# Interfacial DMI of a Rashba ferromagnet: solution key

## Problem

Conduction electrons in a ferromagnetic sheet at an Fe/MgO interface are modelled as a two-dimensional Rashba gas, exchange-coupled to a unit vector field $\mathbf m(x,y)$.

(a) Show that, to first order in the Rashba parameter $\alpha$, spin-orbit coupling replaces $\partial_u\mathbf m$ in the exchange energy by a chiral derivative, and find the Dzyaloshinskii-Moriya interaction (DMI).

(b) Calculate the stiffness carried by these electrons when one spin subband is occupied.

(c) Evaluate the DMI with and without a gate voltage.

## Premises and conventions

The sheet normal is $\hat{\mathbf z}$, and $u$ runs over the in-plane directions $x,y$. The Hamiltonian is

$$H=\frac{\mathbf p^2}{2m^*}+\frac{\alpha}{\hbar}\,\boldsymbol\sigma\cdot(\mathbf p\times\hat{\mathbf z})-J\,\boldsymbol\sigma\cdot\mathbf m(\mathbf r)+V(\mathbf r),\qquad J>0 .$$

Here $\mathbf p$ is the in-plane momentum, and $V$ is a spin-independent potential that confines the electrons to a large finite patch and is constant in its interior. The electrons do not interact with one another, $\mathbf m$ is static and prescribed, and the temperature is zero. Energies are counted per area in the interior of the patch; edge energies are left out.

The texture varies slowly, so its energy is kept to second order in gradients. The stiffness $A$ is defined at $\alpha=0$ by

$$E_0[\mathbf m]=\int d^2r\;A\sum_u(\partial_u\mathbf m)^2 ,$$

apart from a constant. This form follows from symmetry. At $\alpha=0$, spin can be rotated without rotating space, so the energy density contains scalar products of $\mathbf m$ and its derivatives.

- The first-order scalar $\mathbf m\cdot\partial_u\mathbf m$ vanishes because $|\mathbf m|=1$.
- The second-order scalar $\mathbf m\cdot\partial_u\partial_v\mathbf m$ equals $-\partial_u\mathbf m\cdot\partial_v\mathbf m$, by differentiating $\mathbf m\cdot\partial_v\mathbf m=0$.
- Spatial isotropy reduces $\partial_u\mathbf m\cdot\partial_v\mathbf m$ to its trace.
- The triple product $\mathbf m\cdot(\partial_x\mathbf m\times\partial_y\mathbf m)$ changes sign under the coordinate mirror $x\to-x$, which is a symmetry at $\alpha=0$, so it is absent.

In two dimensions $A$ is an energy, and the DMI constant $D$ is an energy per length.

## Part (a): the chiral derivative

**Step 1. Write the Rashba term as a gauge field.** Since $\mathbf p\times\hat{\mathbf z}=\sum_u p_u\,\hat{\mathbf u}\times\hat{\mathbf z}$, define

$$q=\frac{2m^*\alpha}{\hbar^2},\qquad \Pi_u=p_u+\frac{\hbar q}{2}\,\boldsymbol\sigma\cdot(\hat{\mathbf u}\times\hat{\mathbf z}).$$

In $\Pi_u^2/2m^*$ the cross term is $(\hbar q/2m^*)\,p_u\,\boldsymbol\sigma\cdot(\hat{\mathbf u}\times\hat{\mathbf z})$, with prefactor $\hbar q/2m^*=\alpha/\hbar$. Each of the two squared Pauli matrices is the unit matrix. Hence

$$H=\sum_u\frac{\Pi_u^2}{2m^*}-J\,\boldsymbol\sigma\cdot\mathbf m+V-\frac{m^*\alpha^2}{\hbar^2}.$$

The last term is a constant of second order in $\alpha$.

**Step 2. Remove the gauge field to first order.** Take the unitary operator

$$U=\exp\!\left[-\frac{iq}{2}\,\boldsymbol\sigma\cdot(\mathbf r\times\hat{\mathbf z})\right].$$

With $p_u=-i\hbar\partial_u$,

$$U^\dagger p_uU=p_u-\frac{\hbar q}{2}\,\boldsymbol\sigma\cdot(\hat{\mathbf u}\times\hat{\mathbf z})+O(q^2).$$

The transformed gauge field equals the original one up to $O(q^2)$, so $U^\dagger\Pi_uU=p_u+O(q^2)$. The two components of the gauge field do not commute, but their commutator is of order $q^2$ and does not enter here. The potential $V$ commutes with $U$.

**Step 3. Transform the exchange term.** Put $\mathbf w=\mathbf r\times\hat{\mathbf z}$ and use $[\boldsymbol\sigma\cdot\mathbf a,\boldsymbol\sigma\cdot\mathbf b]=2i\,\boldsymbol\sigma\cdot(\mathbf a\times\mathbf b)$:

$$U^\dagger(\boldsymbol\sigma\cdot\mathbf m)U=\boldsymbol\sigma\cdot\mathbf m+\frac{iq}{2}[\boldsymbol\sigma\cdot\mathbf w,\boldsymbol\sigma\cdot\mathbf m]+O(q^2)=\boldsymbol\sigma\cdot\mathbf m'+O(q^2),$$

$$\mathbf m'=\mathbf m-q\,(\mathbf r\times\hat{\mathbf z})\times\mathbf m .$$

The correction is perpendicular to $\mathbf m$, so $\mathbf m'$ is a unit vector to first order.

**Step 4. Compare energies.** A unitary transformation preserves the spectrum. To first order in $\alpha$, $U^\dagger HU$ is the Hamiltonian without spin-orbit coupling in the texture $\mathbf m'$. On a finite patch $\mathbf r$ is bounded, so the first-order expansion is well defined, and

$$E[\mathbf m;\alpha]=E_0[\mathbf m']+O(\alpha^2).$$

**Step 5. Differentiate the rotated texture.** The product rule gives

$$\partial_u\mathbf m'=\underbrace{\partial_u\mathbf m+q\,(\hat{\mathbf z}\times\hat{\mathbf u})\times\mathbf m}_{\displaystyle \mathcal D_u\mathbf m}-q\,(\mathbf r\times\hat{\mathbf z})\times\partial_u\mathbf m ,$$

where $-\hat{\mathbf u}\times\hat{\mathbf z}=\hat{\mathbf z}\times\hat{\mathbf u}$ was used. In the square, the last term contributes to first order through its product with $\partial_u\mathbf m$. That product vanishes because the term is perpendicular to $\partial_u\mathbf m$. The explicit dependence on position therefore drops out:

$$(\partial_u\mathbf m')^2=(\mathcal D_u\mathbf m)^2+O(q^2).$$

This is the replacement of $\partial_u\mathbf m$ by the chiral derivative $\mathcal D_u\mathbf m$.

**Step 6. Read off the DMI.** Expand the square and permute the triple product cyclically:

$$A\sum_u(\mathcal D_u\mathbf m)^2=A\sum_u(\partial_u\mathbf m)^2+2qA\sum_u(\hat{\mathbf z}\times\hat{\mathbf u})\cdot(\mathbf m\times\partial_u\mathbf m)+O(q^2).$$

Because $\hat{\mathbf z}\times\hat{\mathbf x}=\hat{\mathbf y}$ and $\hat{\mathbf z}\times\hat{\mathbf y}=-\hat{\mathbf x}$, the sum in the second term is

$$(m_z\partial_xm_x-m_x\partial_xm_z)+(m_z\partial_ym_y-m_y\partial_ym_z).$$

The DMI energy density is thus

$$\boxed{\;\mathcal E_{\rm DM}=D\left[m_z\nabla\!\cdot\mathbf m-(\mathbf m\cdot\nabla)m_z\right],\qquad D=2qA=\frac{4m^*\alpha A}{\hbar^2}\;}$$

This is the Néel-type Lifshitz invariant. Reversing $\alpha$ reverses $D$. The bracket is quadratic in $\mathbf m$, so $D$ is the same whether $\mathbf m$ denotes the spin direction or the opposite direction of the magnetic moment.

**Which stiffness enters.** Suppose the remaining electrons of the film add an energy $A_r\sum_u(\partial_u\mathbf m)^2$ and have no spin-orbit coupling. Their energy does not contain $\alpha$, so the total stiffness becomes $A+A_r$ while $D$ remains $2qA$. The $A$ in the boxed result is the part carried by the Rashba electrons.

## Part (b): the stiffness of the Rashba electrons

**Step 7. Choose a spiral.** Set $\alpha=0$ and take $\mathbf m=(\sin\kappa x,\,0,\,\cos\kappa x)$. Then $\sum_u(\partial_u\mathbf m)^2=\kappa^2$, and the energy per area is $A\kappa^2$. The operator $U_s=\exp(-i\kappa x\sigma_y/2)$ turns the local direction into $\hat{\mathbf z}$:

$$U_s^\dagger(\boldsymbol\sigma\cdot\mathbf m)U_s=\sigma_z,\qquad U_s^\dagger p_xU_s=p_x-\frac{\hbar\kappa}{2}\sigma_y .$$

In the interior, for wavevector $\mathbf k$, the Hamiltonian becomes

$$H_s(\mathbf k)=\frac{\hbar^2k^2}{2m^*}+\frac{\hbar^2\kappa^2}{8m^*}-\frac{\hbar^2\kappa k_x}{2m^*}\sigma_y-J\sigma_z .$$

**Step 8. Use second-order perturbation theory.** The $\sigma_y$ term has no diagonal elements in the eigenstates of $\sigma_z$. It couples the two states at the same $\mathbf k$, which are separated by $2J$. The lower state therefore shifts by

$$\delta\varepsilon(\mathbf k)=\frac{\hbar^2\kappa^2}{8m^*}-\frac{1}{2J}\left(\frac{\hbar^2\kappa k_x}{2m^*}\right)^2 .$$

In the upper state the second term has the opposite sign.

**Step 9. Sum over the Fermi disc.** Let the lower subband alone be occupied with areal density $n$, so that $k_F^2=4\pi n$. At fixed $n$, states near the Fermi line are redistributed within a strip of width proportional to $\kappa^2$, where energy differences are also proportional to $\kappa^2$. This changes the total energy at order $\kappa^4$, so the unperturbed disc suffices. Its second moment is

$$\int_{k<k_F}\frac{d^2k}{4\pi^2}\,k_x^2=\frac{k_F^4}{16\pi}=\pi n^2 .$$

Dividing the summed energy shift by $\kappa^2$ gives

$$A=\frac{\hbar^2n}{8m^*}-\frac{\pi n^2}{2J}\left(\frac{\hbar^2}{2m^*}\right)^2=\frac{\hbar^2n}{8m^*}\left(1-\frac{n}{n_c}\right),\qquad n_c=\frac{m^*J}{\pi\hbar^2}.$$

The upper subband is empty when the kinetic energy at the Fermi line is below $2J$. This means $2\pi\hbar^2n/m^*<2J$, or $n<n_c$, so $A$ is positive throughout the range considered.

**Step 10. Insert the stiffness.** The boxed result becomes

$$D=2qA=\frac{\alpha n}{2}\left(1-\frac{n}{n_c}\right),\qquad 0<n<n_c .$$

The explicit factors of $m^*$ cancel, leaving the mass in $n_c$. Since $dD/dn=(\alpha/2)(1-2n/n_c)$, adding electrons raises $D$ for $\alpha>0$ as long as $n<n_c/2$.

**If both subbands are occupied.** With densities $n_\uparrow$ and $n_\downarrow$ in the lower and upper subband, $n^2$ in the second term of $A$ is replaced by $n_\uparrow^2-n_\downarrow^2$, and $n$ in the first term by $n_\uparrow+n_\downarrow$. The common Fermi level requires $2\pi\hbar^2(n_\uparrow-n_\downarrow)/m^*=2J$. Substitution makes the two terms equal, so $A=0$ and, to first order in $\alpha$, $D=0$. Occupation of one subband is therefore essential to the formula in Step 10.

**Step 11. Check the sign and factor directly.** Restore the Rashba term in the spiral frame. Its part containing $p_x$ is

$$-\frac{\alpha}{\hbar}\left(p_x-\frac{\hbar\kappa}{2}\sigma_y\right)\sigma_y=-\alpha k_x\sigma_y+\frac{\alpha\kappa}{2}.$$

Added to $H_s$, it replaces $\kappa$ by $\kappa+q$, apart from a constant of order $\alpha^2$. The part containing $p_y$ becomes $(\alpha/\hbar)p_y(\sigma_x\cos\kappa x+\sigma_z\sin\kappa x)$. Its average in a plane wave with constant spinor vanishes over whole periods of the spiral, so it does not contribute to first order. The energy per area is therefore

$$A(\kappa+q)^2+O(q^2)=A\kappa^2+2qA\,\kappa+O(q^2).$$

For this spiral the bracket in $\mathcal E_{\rm DM}$ equals $\kappa$. The linear coefficient is $D=2qA$, in agreement with part (a).

## Part (c): a gated Fe/MgO interface

**Model.** An MgO layer of thickness $t$ = 2 nm separates the gate from the Fe film, and the gate potential relative to Fe is $V_g$ = 1 V. The static dielectric constant of MgO is $\varepsilon_r$ = 9.8 (compiled value, Jiawang Hong 2013). The remaining parameters are assumed and describe the model interface:

- Rashba parameter $\alpha$ = 0.01 eV nm
- mass ratio $m^*/m_e$ = 1
- exchange energy $J$ = 0.5 eV
- density at zero gate voltage $n_0$ = 0.5 nm⁻²

It is further assumed that the full gate voltage drops across the MgO, that all induced electrons enter the lower Rashba subband, and that $\alpha$, $m^*$ and $J$ do not change with $V_g$.

**Gate-induced density.** A positive gate attracts electrons to the Fe side. The parallel-plate relation gives

$$n(V_g)=n_0+\frac{\varepsilon_r\varepsilon_0V_g}{e\,t},$$

where $e>0$ is the elementary charge. The added density is 0.271 nm⁻². The limit for one occupied subband is $n_c$ = 2.09 nm⁻². Both densities in the table lie below $n_c/2$, so the gate raises $D$.

Compared with the density at zero gate voltage, the density at $V_g$ = 1 V lies higher on the rising side of $D(n)$ and closer to its maximum at $n_c/2$. The curve is the result of Step 10 for one occupied subband, with $\alpha$ = 0.01 eV nm, $m^*/m_e$ = 1 and $J$ = 0.5 eV held fixed. Beyond the maximum, adding electrons would lower $D$.

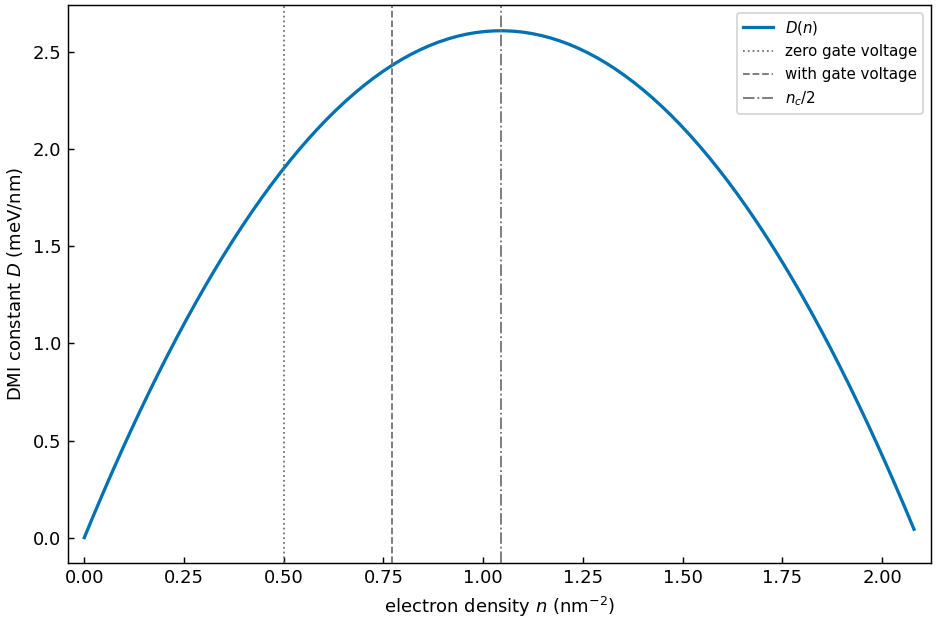

**Evaluation.** The chiral wavenumber is $q=2m^*\alpha/\hbar^2$ = 0.262 nm⁻¹ at both gate voltages. Part (b) then gives:

| Quantity | zero gate voltage | $V_g$ = 1 V |
|---|---:|---:|
| $n$ (nm⁻²) | 0.5 | 0.771 |
| $A$ (meV) | 3.62 | 4.63 |
| $D=2qA$ (meV/nm) | 1.90 | 2.43 |
| $D$ (pJ/m) | 0.305 | 0.390 |

At the gated density, $\alpha k_F$ = 31.1 meV, which is less than a tenth of $J$, in line with the expansion in $\alpha$.

**Answer.** In this model the gate changes the interfacial DMI by a factor of 1.28, from 0.305 to 0.390 pJ/m. The change comes from the stiffness of the Rashba electrons; the ratio $D/A=2q$ stays fixed because $\alpha$ and $m^*$ were held fixed.